\section*{Solution key: cavity left by a Pd core in a Si shell}

\textbf{Task.} A Pd sphere of radius $r_0=10$ nm is enclosed by a concentric Si shell that holds one Si atom for every two Pd atoms. The couple reacts completely to Pd$_2$Si. Find the cavity radius and the outer radius $R$ of the silicide from a model with two Pd parcels and two Si parcels, and compare them with the result for any number of parcels.

\textbf{Premises.}
\begin{enumerate}
\item Pd diffuses outward. Si does not diffuse: its atoms keep their radial order and are displaced by volume changes alone.
\item Every Pd atom that leaves the core creates one vacancy of volume $V_c$. All vacancies collect in a central cavity.
\item The lattice does not relax: the boundary at $r_0$ stays in place, and so does silicide once formed. New silicide forms at its outer face and pushes the remaining Si outward.
\item All layers stay dense, spherical and concentric. Amounts of atoms are treated as continuous.
\end{enumerate}

\textbf{Data.} $V_c$ is the volume per Pd atom in the core, $V_{\mathrm{Si}}$ the volume per Si atom in the shell, and $V_f$ the volume per formula unit Pd$_2$Si. The model uses the assumed values $V_c=15$ \AA$^3$, $V_{\mathrm{Si}}=20$ \AA$^3$ and $V_f=42$ \AA$^3$. The numerical radii below are therefore those of the model.

\subsection*{(a) Inventory before the reaction [3 points]}

The core contains
\begin{equation}
N=\frac{4\pi r_0^3}{3V_c}
\end{equation}
Pd atoms. Two Pd atoms enter each formula unit, so full reaction needs $N/2$ Si atoms and gives $N/2$ formula units. Divided by the core volume $NV_c$, the final silicide volume and the initial Si volume are
\begin{equation}
q=\frac{V_f}{2V_c}=1.400,\qquad
s=\frac{V_{\mathrm{Si}}}{2V_c}=0.667.
\end{equation}
The Si shell starts at $r_0$, and its initial outer radius $S_0$ follows from adding the two volumes:
\begin{equation}
S_0=r_0(1+s)^{1/3}=11.86\ \text{nm}.
\end{equation}

Now divide the Pd into two parcels of $N/2$ atoms and the Si into two parcels of $N/4$ atoms. One transfer event moves one Pd parcel into the innermost unreacted Si parcel. The reaction consists of two such events. After event $k$, let $c_k$ be the cavity radius, $b_k$ the outer radius of the silicide and $S_k$ the outer radius of the whole particle.

\subsection*{(b) First event [3 points]}

Half of the core atoms have left, and their vacancies fill half of the core volume:
\begin{equation}
\frac{4\pi}{3}c_1^3=\frac N2V_c
\quad\Rightarrow\quad
c_1=\frac{r_0}{2^{1/3}}.
\end{equation}
The remaining Pd parcel occupies $c_1<r<r_0$ and touches the silicide, so the second event can follow.

The first event makes $N/4$ formula units. They lie directly outside $r_0$:
\begin{equation}
\frac{4\pi}{3}\left(b_1^3-r_0^3\right)=\frac N4V_f
\quad\Rightarrow\quad
b_1=r_0\left(1+\frac q2\right)^{1/3}.
\end{equation}
The unreacted Si parcel keeps its volume and surrounds this layer:
\begin{equation}
S_1=r_0\left(1+\frac q2+\frac s2\right)^{1/3}.
\end{equation}

\subsection*{(c) Second event and final radii [3 points]}

The second Pd parcel leaves, so the vacancies now fill the whole former core:
\begin{equation}
\frac{4\pi}{3}c_2^3=NV_c
\quad\Rightarrow\quad
c_2=r_0.
\end{equation}
The second silicide layer, again of $N/4$ formula units, lies outside $b_1$:
\begin{equation}
b_2^3=b_1^3+\frac q2r_0^3=r_0^3(1+q).
\end{equation}
No Si is left, hence $S_2=b_2=R$ and
\begin{equation}
R=r_0\left(1+\frac{V_f}{2V_c}\right)^{1/3}=13.39\ \text{nm}.
\end{equation}
The silicide wall has the thickness $R-r_0=3.39$ nm. The three states of the model are:

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $c_k$ (nm) & $b_k$ (nm) & $S_k$ (nm)\\
\hline
0 & 0 & 10.00 & 11.86\\
1 & 7.94 & 11.93 & 12.67\\
2 & 10.00 & 13.39 & 13.39\\
\hline
\end{tabular}
\end{center}

At $k=0$ the entry $b_0=r_0$ denotes a silicide layer of zero thickness.

\subsection*{(d) Comparison with the general statement [3 points]}

Let the compound contain $n$ core atoms per formula unit, and divide the core into $M$ equal parcels. The shell holds enough Si to react with all of them. Each event empties the core volume $NV_c/M$ and adds the silicide volume $NV_f/(nM)$. After $k$ events,
\begin{equation}
c_k=r_0\left(\frac kM\right)^{1/3},\qquad
b_k=r_0\left(1+\frac kM\,\frac{V_f}{nV_c}\right)^{1/3}.
\end{equation}
Setting $k=M$ gives
\begin{equation}
c_M=r_0,\qquad
R=r_0\left(1+\frac{V_f}{nV_c}\right)^{1/3}.
\end{equation}
The number $M$ has cancelled. The two-parcel model therefore gives the same final radii as any finer division, and $n=2$ reproduces part (c). For $M\to\infty$ at a fixed reacted fraction $\xi=k/M$, the steps become the continuous paths
\begin{equation}
c(\xi)=r_0\,\xi^{1/3},\qquad
b(\xi)=r_0\left(1+\xi\,\frac{V_f}{nV_c}\right)^{1/3},
\end{equation}
which end at the same two radii for $\xi=1$.

How do the radii change during the reaction, and where do the states of the two-parcel model lie on the continuous paths? The plot shows $c(\xi)$, $b(\xi)$ and the outer radius of the whole particle, $S(\xi)=r_0[1+\xi q+(1-\xi)s]^{1/3}$, for Pd$_2$Si with $r_0=10$ nm, $V_c=15$ \AA$^3$, $V_{\mathrm{Si}}=20$ \AA$^3$ and $V_f=42$ \AA$^3$; the points are the two-parcel states at $\xi=k/2$. All points lie on the curves: the cavity radius rises most steeply at the start, and the outer face of the silicide reaches the particle surface only at $\xi=1$.

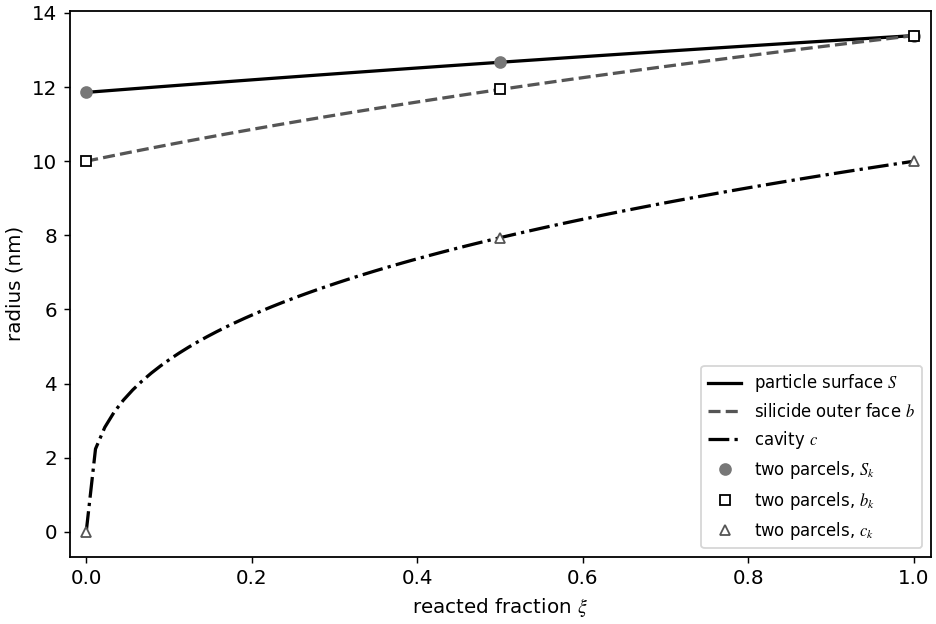

\subsection*{(e) Check by volume balance [2 points]}

Per formula unit of Pd$_2$Si, the volume of solid matter changes by
\begin{equation}
\Delta V_{\mathrm{solid}}=V_f-2V_c-V_{\mathrm{Si}}=-8.0\ \text{\AA}^3.
\end{equation}
The cavity adds $2V_c$ per formula unit. The volume enclosed by the outer surface thus changes by
\begin{equation}
\Delta V_{\mathrm{outer}}=\Delta V_{\mathrm{solid}}+2V_c
=V_f-V_{\mathrm{Si}}=22.0\ \text{\AA}^3.
\end{equation}
The radii give the same change:
\begin{equation}
\frac{4\pi}{3}\,\frac{R^3-S_0^3}{N/2}
=2V_c(q-s)=V_f-V_{\mathrm{Si}}.
\end{equation}
In this model the solid shrinks while the particle grows from $S_0$ to $R$. The cavity takes up the fraction
\begin{equation}
\left(\frac{r_0}{R}\right)^3=\frac1{1+q}=0.417
\end{equation}
of the final enclosed volume.

\textbf{Answer.} The cavity has the radius $r_0=10$ nm, and the silicide extends from there to $R=13.39$ nm.